# Identical centres in the dark-current count of gold in silicon

## Statement

Let $I$ be the dark current that metal centres add to one pixel, expressed as electrons per second. Mean and variance are taken across pixels of equal depleted volume $V$. The contributions of background current, readout noise and counting noise have been removed. If the number of centres per pixel is Poisson distributed and every centre adds the same current, their density is

$$N_\mathrm{app}=\frac{\mathrm{Mean}(I)^2}{V\,\mathrm{Var}(I)} .$$

The assumption examined here is that **every centre adds the same current**. Suppose instead that the centre currents $g$ are drawn independently from one distribution, with relative variance

$$c^2=\frac{\langle g^2\rangle-\langle g\rangle^2}{\langle g\rangle^2}.$$

The density is then

$$N=N_\mathrm{app}\,(1+c^2). \tag{1}$$

Since $c^2\ge 0$, the formula for identical centres gives a density that is too low whenever the currents differ. The apparent current per centre, $\mathrm{Var}(I)/\mathrm{Mean}(I)=\langle g\rangle(1+c^2)$, is too high by the same factor.

In a depleted pixel, chemically identical centres can differ in current because they sit in different electric fields. For a uniformly doped depletion layer and a centre whose hole emission is assisted by the field, the first correction is

$$c^2\simeq\frac{\bar\theta^{\,2}s^2}{18},\qquad s=\frac{q}{k_\mathrm{B}T}\sqrt{\frac{qF_\mathrm{m}}{\pi\varepsilon}},\qquad \bar\theta=\frac{1}{1+r\,e^{2s/3}} . \tag{2}$$

Here $q$ is the elementary charge, $F_\mathrm{m}$ the largest field in the layer, $\varepsilon$ the static permittivity, and $r$ the ratio of hole emission rate to electron emission rate at zero field. SI units are used in the formulas.

For the model charge-coupled device specified below, equation (2) gives a correction of 4.46%. The average over the whole layer, without expansion in $s$, gives 4.07%.

## Where the assumption enters

Let $K$ be the number of centres in a pixel, with Poisson mean $\lambda=NV$. Let the currents $g_1,\dots,g_K$ be bounded, independent of each other and independent of $K$. With $M(t)=\langle e^{tg}\rangle$, a pixel holding $K$ centres has the generating function $M(t)^K$. Averaging over $K$ gives

$$\left\langle e^{tI}\right\rangle=\sum_{K=0}^{\infty}e^{-\lambda}\frac{\lambda^K}{K!}M(t)^K=\exp\{\lambda[M(t)-1]\}.$$

The derivatives of the logarithm at $t=0$ are the cumulants of $I$. The first three are the mean, the variance and the third central moment $\kappa_3$:

$$\mathrm{Mean}(I)=NV\langle g\rangle,\qquad \mathrm{Var}(I)=NV\langle g^2\rangle,\qquad \kappa_3=NV\langle g^3\rangle. \tag{3}$$

No equality of the centre currents has been used so far. It enters when $\langle g^2\rangle$ is replaced by $\langle g\rangle^2$ in the variance. Without that replacement,

$$\frac{\mathrm{Mean}(I)^2}{V\,\mathrm{Var}(I)}=N\frac{\langle g\rangle^2}{\langle g^2\rangle}=\frac{N}{1+c^2},$$

which is equation (1). The mean current is unaffected by the spread at fixed $\langle g\rangle$. The error comes entirely from the variance.

## Model of a gold centre in a pixel

The gold centre is modelled as an acceptor, an assumption of this calculation. It is neutral without its extra electron and negative with it. It adds dark current by two alternating steps:

1. The neutral centre emits a hole at rate $e_p$ and becomes negative.
2. The negative centre emits an electron at rate $e_n$ and becomes neutral.

The pixel has a p-type depletion layer with uniform doping density $N_\mathrm{A}$, extending from $x=0$ to $x=W$. Centres are distributed uniformly over this depth, and every generated electron is collected. Capture of free carriers, generation outside the layer, and the space charge of the centres themselves are left out. All pixels have the same field profile.

The parameters are as follows.

| Quantity | Value | Status |
|---|---:|---|
| Temperature | 300 K | given |
| Pixel side | 10 µm | given |
| Doping density $N_\mathrm{A}$ | 10¹⁵ cm⁻³ | assumed |
| Depletion depth $W$ | 2 µm | assumed |
| Zero-field rate ratio $r$ | 0.25 | assumed |
| Static dielectric constant of silicon | 11.7 | compiled value, Ioffe Institute |

The size of the correction found from these parameters belongs to the model device.

## Proof of the first correction

**Current of one centre.** Let $f$ be the probability that the centre is negative. In steady state the two emission steps occur equally often, so $e_nf=e_p(1-f)$. Each cycle supplies one electron, and therefore

$$g=e_nf=\frac{e_ne_p}{e_n+e_p}. \tag{4}$$

**Lowering of the hole barrier.** A hole leaving the neutral centre is attracted by the negative charge it leaves behind. At distance $d$ along a field of magnitude $F$, its potential energy is

$$U(d)=-\frac{q^2}{4\pi\varepsilon d}-qFd .$$

Setting $U'(d)=0$ gives the barrier position $d_\mathrm{m}=\sqrt{q/(4\pi\varepsilon F)}$. Substitution gives

$$U(d_\mathrm{m})=-q\sqrt{\frac{qF}{\pi\varepsilon}} .$$

The field thus lowers the barrier by $\Delta=q\sqrt{qF/(\pi\varepsilon)}$. The model takes escape along the field with an unchanged prefactor, so $e_p$ is multiplied by $e^{\Delta/k_\mathrm{B}T}$. The electron leaves a neutral centre behind, has no such Coulomb attraction, and keeps the rate $e_n$ in this model.

**Distribution of the field.** Gauss's law with uniform doping and zero field at $x=W$ gives

$$F(x)=F_\mathrm{m}\left(1-\frac{x}{W}\right),\qquad F_\mathrm{m}=\frac{qN_\mathrm{A}W}{\varepsilon}.$$

Because $x$ is uniform over the layer, $u=F/F_\mathrm{m}$ is uniform between 0 and 1. Define $z=\sqrt u$. The probability that this variable lies below $z$ is $z^2$, so its density is $2z$. Its mean and variance are

$$\langle z\rangle=\int_0^1 2z^2\,dz=\frac23,\qquad \langle z^2\rangle-\langle z\rangle^2=\frac12-\frac49=\frac1{18}.$$

**Expansion of the current.** The barrier lowering divided by $k_\mathrm{B}T$ is $y=sz$. Equation (4) becomes

$$g(y)=e_n\frac{r e^y}{1+r e^y},\qquad \frac{d\ln g}{dy}=\frac{1}{1+r e^y}. \tag{5}$$

Expand about the mean lowering $\bar y=2s/3$. The logarithmic derivative there is $\bar\theta$, and

$$g(y)=g(\bar y)\left[1+\bar\theta\,(y-\bar y)+O(s^2)\right].$$

The variance of $y$ is $s^2/18$. Hence the variance of $g$ is $g(\bar y)^2[\bar\theta^{\,2}s^2/18+O(s^3)]$, while $\langle g\rangle=g(\bar y)[1+O(s^2)]$. Their ratio gives

$$c^2=\frac{\bar\theta^{\,2}s^2}{18}+O(s^3),$$

which proves equation (2) at fixed $r$ for small $s$.

Inserting $F_\mathrm{m}$ shows how the device parameters enter:

$$s^2=\frac{q^4N_\mathrm{A}W}{\pi\varepsilon^2(k_\mathrm{B}T)^2}.$$

At fixed $\bar\theta$, the first correction is proportional to doping density and depletion depth, and inversely proportional to the square of temperature. Since $\bar\theta\le1$, it cannot exceed $s^2/18$.

## Size in the model device

The largest field is 3.09 × 10⁴ V/cm. At that field the hole barrier is lowered by 39.0 mV times the elementary charge, and its maximum lies 6.31 nm from the centre. The scaled lowering is $s=$ 1.51.

The average without expansion uses equation (5) and the density $2z$:

$$1+c^2=\frac{\int_0^1 2z\,g(sz)^2\,dz}{\left[\int_0^1 2z\,g(sz)\,dz\right]^2}.$$

The electron emission rate cancels. The result depends on $s$ and on the rate ratio $r$. The table also shows two alternative assumed ratios.

| Rate ratio $r$ | $\bar\theta$ | First correction (%) | Average without expansion (%) |
|---|---:|---:|---:|
| limit $r\to0$ | 1 | 12.7 | 10.4 |
| 0.25 | 0.594 | 4.46 | 4.07 |
| 1 | 0.268 | 0.907 | 0.990 |

The correction falls down the table. As $r$ grows, electron emission takes a larger part of the cycle time. Electron emission does not depend on the field in this model, so field differences then change the current of a centre by a smaller fraction, as equation (5) shows.

The correction $c^2$ is plotted against the doping density $N_\mathrm{A}$, with the depletion depth held at 2 µm, the temperature at 300 K and the rate ratio at $r=$ 0.25. Both curves rise to a maximum and then fall, because a stronger field also speeds up hole emission and leaves electron emission to limit the current. The first correction lies above the average without expansion near the maximum and drops below it at the highest doping densities shown.

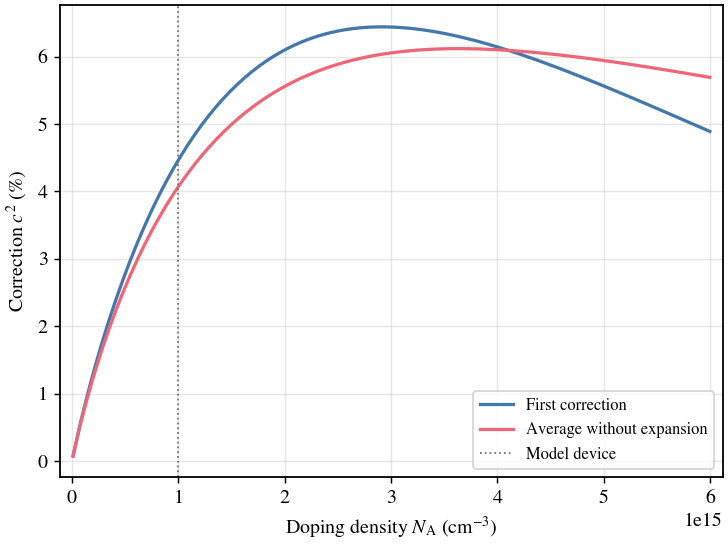

For a numerical density, take made-up readings with a mean of 3000 electrons per second and a standard deviation across pixels of 670 electrons per second. The depleted volume is 200 µm³. The successive results are:

- Apparent current per centre: 150 electrons per second.
- Apparent density: $N_\mathrm{app}=$ 1.002 × 10¹¹ cm⁻³.
- Density with the first correction: 1.047 × 10¹¹ cm⁻³.
- Density with the layer average: 1.043 × 10¹¹ cm⁻³.
- Mean current per centre with the layer average: 144 electrons per second.

The corrected density is less than one thousandth of the assumed doping density. The space charge of singly charged centres is therefore less than one thousandth of the doping charge included in the field.

## Correction from the pixel distribution itself

The third central moment supplies a correction that needs no value of $r$ or $s$. After the noise and background contributions to this moment have also been removed, form

$$Q=\frac{\kappa_3\,\mathrm{Mean}(I)}{\mathrm{Var}(I)^2}=\frac{\langle g^3\rangle\langle g\rangle}{\langle g^2\rangle^2}. \tag{6}$$

The second equality follows from equation (3). For identical centres $Q=1$. For positive currents, the Cauchy–Schwarz inequality applied to $g^{1/2}$ and $g^{3/2}$ gives $Q\ge1$, with equality when $g$ has no spread. Under the stated Poisson and independence conditions, a value above 1 therefore reveals unequal centre currents.

To connect $Q$ with the density, write $g=\langle g\rangle(1+\eta)$. Then $\langle\eta\rangle=0$ and $\langle\eta^2\rangle=c^2$, so

$$Q=\frac{1+3c^2+\langle\eta^3\rangle}{(1+c^2)^2}.$$

In the field model $\eta=O(s)$, and hence $Q=1+c^2+O(s^3)$. Multiplying the apparent density by $Q$ includes the first correction:

$$N\simeq N_\mathrm{app}Q=\frac{\mathrm{Mean}(I)^3\,\kappa_3}{V\,\mathrm{Var}(I)^3}.$$

For the model device, $Q=$ 1.033. The estimate $N_\mathrm{app}Q$ equals 0.9924 times the density $N$, whereas $N_\mathrm{app}$ alone equals 0.9609 times $N$. The third moment thus removes most of the error caused by treating the centres as identical.